\section*{Four-phonon scattering of ZA phonons under tension}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item A mode $\lambda$ has angular frequency $\omega_\lambda>0$ and mean occupation $n_\lambda$. Frequencies and couplings do not depend on the temperature $T$.
\item With $A_\lambda=a_\lambda+a^\dagger_{-\lambda}$ and $\Phi$ symmetric in its indices, the quartic energy is
\begin{equation}
H_4=\frac{1}{4!}\sum_{\lambda\lambda_1\lambda_2\lambda_3}\Phi_{\lambda\lambda_1\lambda_2\lambda_3}A_\lambda A_{\lambda_1}A_{\lambda_2}A_{\lambda_3}.
\end{equation}
$\Phi$ vanishes unless wavevector is conserved.
\item Rates follow from Fermi's golden rule at first order in $\Phi$. The spectrum is dense, so coincidences between modes have no weight.
\item Single-mode relaxation: $n_\lambda=n^0_\lambda+\delta n$, all other modes stay in equilibrium, and $1/\tau$ is defined by $d\,\delta n/dt=-\delta n/\tau$.
\item $n_i=1/(e^{x_i}-1)$ with $x_i=\hbar\omega_i/k_BT$. Index 0 denotes $\lambda$ in equilibrium.
\end{itemize}

\subsection*{2. The three channels}

Take $\lambda\to1+2+3$. The four operators can be assigned to the four factors of $H_4$ in $4!$ ways, which cancels the prefactor. The squared matrix element is therefore $|\Phi|^2n_\lambda(1+n_1)(1+n_2)(1+n_3)$. The reverse process has $|\Phi|^2(1+n_\lambda)n_1n_2n_3$.

Loss minus gain is linear in $n_\lambda$ and vanishes in equilibrium. The coefficient of $n_\lambda$ thus multiplies $\delta n$:
\begin{equation}
F_{1\to3}=(1+n_1)(1+n_2)(1+n_3)-n_1n_2n_3 .
\end{equation}
The same steps for $\lambda+1\to2+3$ and $\lambda+1+2\to3$ give
\begin{align}
F_{2\to2}&=n_1(1+n_2)(1+n_3)-(1+n_1)n_2n_3,\\
F_{3\to1}&=n_1n_2(1+n_3)-(1+n_1)(1+n_2)n_3 .
\end{align}

A free sum over $1,2,3$ repeats each physical process. Three equivalent products give $3!$ copies; two equivalent products, or two equivalent partners, give $2!$ copies. Hence
\begin{equation}
\begin{aligned}
\frac1{\tau_4}=\frac{2\pi}{\hbar^2}\sum_{123}|\Phi|^2\Big[&\tfrac16F_{1\to3}\,\delta(\omega-\omega_1-\omega_2-\omega_3)\\
&+\tfrac12F_{2\to2}\,\delta(\omega+\omega_1-\omega_2-\omega_3)\\
&+\tfrac12F_{3\to1}\,\delta(\omega+\omega_1+\omega_2-\omega_3)\Big].
\end{aligned}
\end{equation}
In each term $\Phi$ carries the wavevector signs of its channel.

\subsection*{3. One occupation factor for all channels}

Write
\begin{equation}
n_i=\frac{e^{-x_i/2}}{2\sinh(x_i/2)},\qquad 1+n_i=\frac{e^{x_i/2}}{2\sinh(x_i/2)} .
\end{equation}
For $1\to3$, energy conservation is $x_0=x_1+x_2+x_3$. Then
\begin{equation}
F_{1\to3}=\frac{e^{x_0/2}-e^{-x_0/2}}{8\prod_i\sinh(x_i/2)}
=\frac{\sinh(x_0/2)}{4\sinh(x_1/2)\sinh(x_2/2)\sinh(x_3/2)} .
\end{equation}
For $2\to2$ the exponents are $\pm(x_2+x_3-x_1)/2=\pm x_0/2$. For $3\to1$ they are $\pm(x_3-x_1-x_2)/2=\pm x_0/2$. All three factors therefore equal the same $F>0$.

\subsection*{4. High temperature: the $T^2$ law}

Let $k_BT\gg\hbar\omega_i$ for every participating mode. With $\sinh(x/2)\to x/2$,
\begin{equation}
F\to\frac{x_0}{x_1x_2x_3}=\left(\frac{k_BT}{\hbar}\right)^2\frac{\omega}{\omega_1\omega_2\omega_3}.
\end{equation}
Since $\sinh(x/2)/(x/2)$ is even in $x$, the next term is smaller by a factor of order $T^{-2}$. As $\Phi$ and $\omega_i$ are fixed, $1/\tau_4\propto T^2$.

The plot below compares the full $F$ with its high-temperature form for $\omega_1=\omega_2=\omega_3$, where energy conservation fixes $\omega=3\omega_1$ in $1\to3$ and $\omega=\omega_1$ in $2\to2$. Both factors join their $T^2$ lines at high temperature. On cooling, the $1\to3$ factor levels off at 1, whereas the $2\to2$ factor drops far below its line.

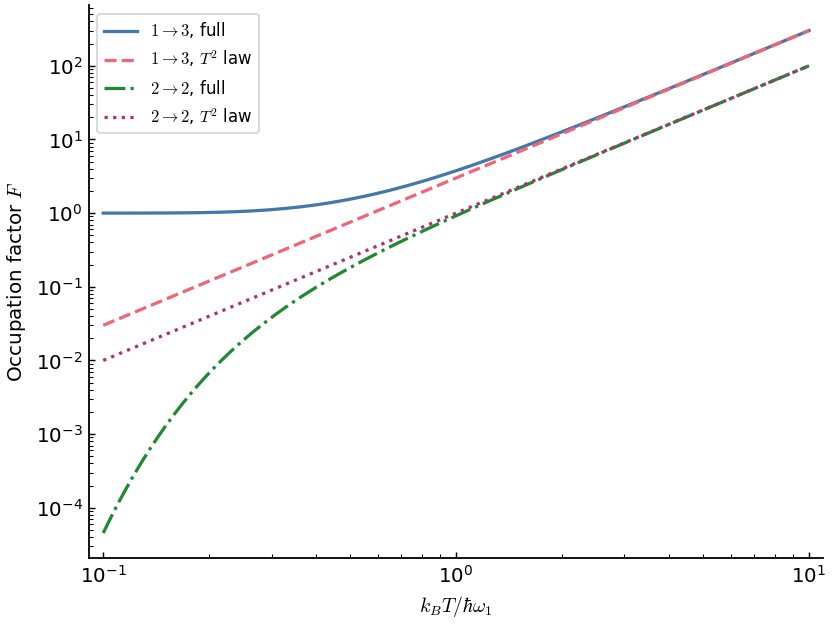

\subsection*{5. Quartic coupling of a ZA model}

Model the graphene sheet as an isotropic continuum of area $S$ and areal density $\rho$, under tension $\sigma>0$. Its out-of-plane displacement is $h$. In-plane displacements are held at zero while the quartic rate is computed:
\begin{equation}
U=\int d^2r\left[\frac{\sigma}{2}|\nabla h|^2+\frac{\kappa}{2}(\nabla^2h)^2+\frac K8|\nabla h|^4\right].
\end{equation}
The quadratic part gives
\begin{equation}
\rho\,\omega_q^2=\sigma q^2+\kappa q^4 .
\end{equation}

Insert $h=\sum_q\sqrt{\hbar/(2\rho S\omega_q)}\,A_q e^{i\mathbf q\cdot\mathbf r}$ into the quartic term. The fourth derivative of $\frac18|\mathbf v|^4$, with $\mathbf v=\sum_ih_i\mathbf q_i$, with respect to the four amplitudes is
\begin{equation}
G=(\mathbf q\cdot\mathbf q_1)(\mathbf q_2\cdot\mathbf q_3)+(\mathbf q\cdot\mathbf q_2)(\mathbf q_1\cdot\mathbf q_3)+(\mathbf q\cdot\mathbf q_3)(\mathbf q_1\cdot\mathbf q_2).
\end{equation}
The spatial integral supplies $S$ and wavevector conservation, so
\begin{equation}
|\Phi|^2=\frac{K^2\hbar^4G^2}{16\rho^4S^2\,\omega\omega_1\omega_2\omega_3}.
\end{equation}
Reversing a wavevector changes at most the sign of $G$, so $G^2$ has the same form in all channels.

Multiply by the high-temperature $F$: the factor $\omega$ and all powers of $\hbar$ cancel. Two free wavevector sums become $S^2\int d^2q_1d^2q_2/(2\pi)^4$:
\begin{equation}
\frac1{\tau_4}=\frac{\pi K^2(k_BT)^2}{8\rho^4}\int\frac{d^2q_1d^2q_2}{(2\pi)^4}\frac{G^2}{(\omega_1\omega_2\omega_3)^2}\left[\tfrac16\delta_{1\to3}+\tfrac12\delta_{2\to2}+\tfrac12\delta_{3\to1}\right].
\end{equation}
Here $\delta_{1\to3}$ and its companions are the delta functions of Section 2.

\subsection*{6. Long wavelengths: the $\omega^2T^2$ law}

\textbf{Scaling.} Set
\begin{equation}
q_*=\sqrt{\sigma/\kappa},\qquad \omega_*=\frac{\sigma}{\sqrt{\kappa\rho}},\qquad w(p)=p\sqrt{1+p^2},
\end{equation}
so that $q=q_*p$ and $\omega=\omega_*w(p)$. Since $|G|\le3qq_1q_2q_3$ and $w(p)\ge p$, the scaled ratio $G^2/(w_1w_2w_3)^2$ is at most $9p^2$.

\textbf{Which channels survive as $p\to0$.} In $1\to3$ all partners have momenta no larger than $p$, and their phase space shrinks to zero. In $2\to2$ the condition becomes $w_1=w_2+w_3$ with $\mathbf p_1=\mathbf p_2+\mathbf p_3$. In $3\to1$ it becomes $w_3=w_1+w_2$ with $\mathbf p_3=\mathbf p_1+\mathbf p_2$. Relabelling makes these two equal, so their weights add to $\frac12+\frac12=1$.

\textbf{Power counting for the limit.} For nearly collinear partners of size $r$, the curvature of $w$ gives an energy mismatch of order $r^3$. The small mode shifts it by order $p$, which matters for $r\lesssim p^{1/3}$. The limiting radial integrand found below is bounded at small $r$, so this region contributes order $r^2\sim p^{2/3}$. One soft partner of size $\lesssim p$ beside two hard ones contributes order $p^2/p=p$. Both contributions vanish with $p$.

\textbf{Geometry.} Let the two smaller-energy modes have lengths $a,b$ and angle $\theta$, and let the third have length $c$:
\begin{equation}
c^2=a^2+b^2+2ab\cos\theta,\qquad w(c)=w(a)+w(b).
\end{equation}
Square the energy condition and insert $c^2$. With $C=\cos\theta$ and $g=\sqrt{(1+a^2)(1+b^2)}$, division by $2ab$ leaves
\begin{equation}
2abC^2+(1+2a^2+2b^2)C-(g-ab)=0 .
\end{equation}
The root in the interval $0<C<1$ is
\begin{equation}
C=\frac{2(g-ab)}{1+2a^2+2b^2+\sqrt{(1+2a^2+2b^2)^2+8ab(g-ab)}} .
\end{equation}
It is positive because $g>ab$. It is below 1 because the quadratic at $C=1$ equals $1+2a^2+2b^2+3ab-g$, and $g\le1+(a^2+b^2)/2$ by the inequality of arithmetic and geometric means. Hence every pair $a,b>0$ has an allowed angle.

\textbf{Coupling.} $G$ is linear in $\mathbf q$, so in scaled units $G=\mathbf p\cdot\mathbf V$. With $\mathbf c=\mathbf a+\mathbf b$,
\begin{equation}
\mathbf V=b(b+2aC)\,\mathbf a+a(a+2bC)\,\mathbf b .
\end{equation}
Therefore $|\mathbf V|^2=a^2b^2M$, where
\begin{equation}
M=(b+2aC)^2+(a+2bC)^2+2C(b+2aC)(a+2bC).
\end{equation}
Rotating the triangle at fixed $\mathbf p$ replaces $(\mathbf p\cdot\mathbf V)^2$ by $p^2|\mathbf V|^2/2$.

\textbf{Delta function.} From $c\,dc=-ab\sin\theta\,d\theta$ and the two roots $\pm\theta$,
\begin{equation}
\int_0^{2\pi}d\theta\,\delta\big(w(c)-w(a)-w(b)\big)=\frac{2c}{w'(c)\,ab\sin\theta},\qquad w'(c)=\frac{1+2c^2}{\sqrt{1+c^2}} .
\end{equation}
The measure is $2\pi\,ab\,da\,db\,d\theta$. Collecting factors, the scaled integral is $p^2J$ with
\begin{equation}
J=2\pi\int_0^\infty\!\!\int_0^\infty\frac{M\,da\,db}{(1+a^2)(1+b^2)\,c\sqrt{1+c^2}\,(1+2c^2)\sqrt{1-C^2}} .
\end{equation}

\textbf{Convergence.} At small $a,b$ the quadratic gives $1-C\simeq\frac32(a+b)^2$, so $\sin\theta\simeq\sqrt3\,(a+b)$. Also $M\simeq9(a+b)^2$, and the integrand tends to $9/\sqrt3$. When both lengths grow as $r$ it falls as $r^{-6}$; with one length fixed it falls as $r^{-4}$. Thus $J$ is finite. Evaluating the double integral gives $J=$ 7.61.

\textbf{Prefactor.} Restoring units multiplies $J$ by $q^2q_*^{10}/\omega_*^7=q^2\rho^{7/2}/(\sigma^2\kappa^{3/2})$. Hence, for $p\to0$,
\begin{equation}
\frac1{\tau_4}=\frac{JK^2(k_BT)^2q^2}{2^7\pi^3\rho^{1/2}\sigma^2\kappa^{3/2}} .
\end{equation}
There $\omega^2=\sigma q^2/\rho$, so
\begin{equation}
\boxed{\frac1{\tau_4}=\frac{J K^2\rho^{1/2}}{2^7\pi^3\sigma^3\kappa^{3/2}}\,(k_BT)^2\,\omega^2}
\end{equation}
The tension has two effects: it makes $\omega\propto q$ at small $q$, and it keeps the coefficient finite. The coefficient diverges as $\sigma\to0$.

\subsection*{7. Thermal resistivity}

Now release the in-plane modes and admit a cubic coupling $H_3=\frac1{3!}\sum\Phi^{(3)}AAA$, also at first order. The channels $\lambda\to1+2$ and $\lambda+1\to2$ have occupation factors $1+n_1+n_2$ and $n_1-n_2$. On the energy shell both equal
\begin{equation}
\frac{\sinh(x_0/2)}{2\sinh(x_1/2)\sinh(x_2/2)}\to\frac{x_0}{x_1x_2}\propto T .
\end{equation}
Golden-rule rates of distinct processes add:
\begin{equation}
\frac1{\tau_\lambda}=A_\lambda T+B_\lambda T^2 ,
\end{equation}
where $A_\lambda$ now denotes a rate coefficient. Assume $A_\lambda>0$ for every mode kept.

Take a finite sheet without its $q=0$ modes, with all modes classical, so that each has heat capacity $k_B$. In the relaxation-time approximation the sheet conductivity is $\sum_\lambda g_\lambda\tau_\lambda$, with $g_\lambda=k_Bv_{x,\lambda}^2/S$. The sheet resistivity is
\begin{equation}
W=\frac{T}{\sum_\lambda g_\lambda/(A_\lambda+B_\lambda T)} .
\end{equation}
Expand in the ratio $B_\lambda T/A_\lambda$, small for every mode:
\begin{equation}
W=aT+bT^2+\dots,\qquad a=\Big(\sum_\lambda\frac{g_\lambda}{A_\lambda}\Big)^{-1},\qquad b=a^2\sum_\lambda\frac{g_\lambda B_\lambda}{A_\lambda^2} .
\end{equation}
In this section $a$ and $b$ are resistivity coefficients. Truncation after $bT^2$ rests on classical modes and on $B_\lambda T\ll A_\lambda$ for every mode.

Beyond first order, put $s_\lambda=B_\lambda/A_\lambda$ and use the weights $ag_\lambda/A_\lambda$, which sum to 1. Jensen's inequality for the convex function $1/(1+s_\lambda T)$ gives
\begin{equation}
W\le aT+bT^2 .
\end{equation}
If $s_\lambda$ is the same for all contributing modes, equality holds and the two-term law needs no expansion.

\subsection*{8. Numerical illustration}

Assumed parameters of the model graphene sheet: $\rho=$ 458 amu/nm$^2$, $\sigma=$ 1 N/m, $\kappa=$ 1.4 eV and $K=$ 350 N/m. Consider a ZA phonon of wavelength 40 nm at 300 K.

\begin{itemize}
\item Wavevector: $q=$ 0.157 nm$^{-1}$, with $q/q_*=$ 0.0744. The long-wavelength law is applied at this ratio.
\item Frequency: $\omega=q\sqrt{\sigma/\rho}=$ 0.180 ps$^{-1}$.
\item Classical condition: $\xi=\hbar\omega_*/k_BT=$ 0.0616. Keeping the full $F$ multiplies the integrand of $J$ by $\prod_i(x_i/2)/\sinh(x_i/2)$, where $x_i=\xi w_i$ for the three partners. This changes $J$ by a factor 0.9970.
\item Four-phonon rate from the boxed law: $1/\tau_4=$ 1.07 ns$^{-1}$, so $\tau_4=$ 0.932 ns and $\omega\tau_4=$ 168.
\end{itemize}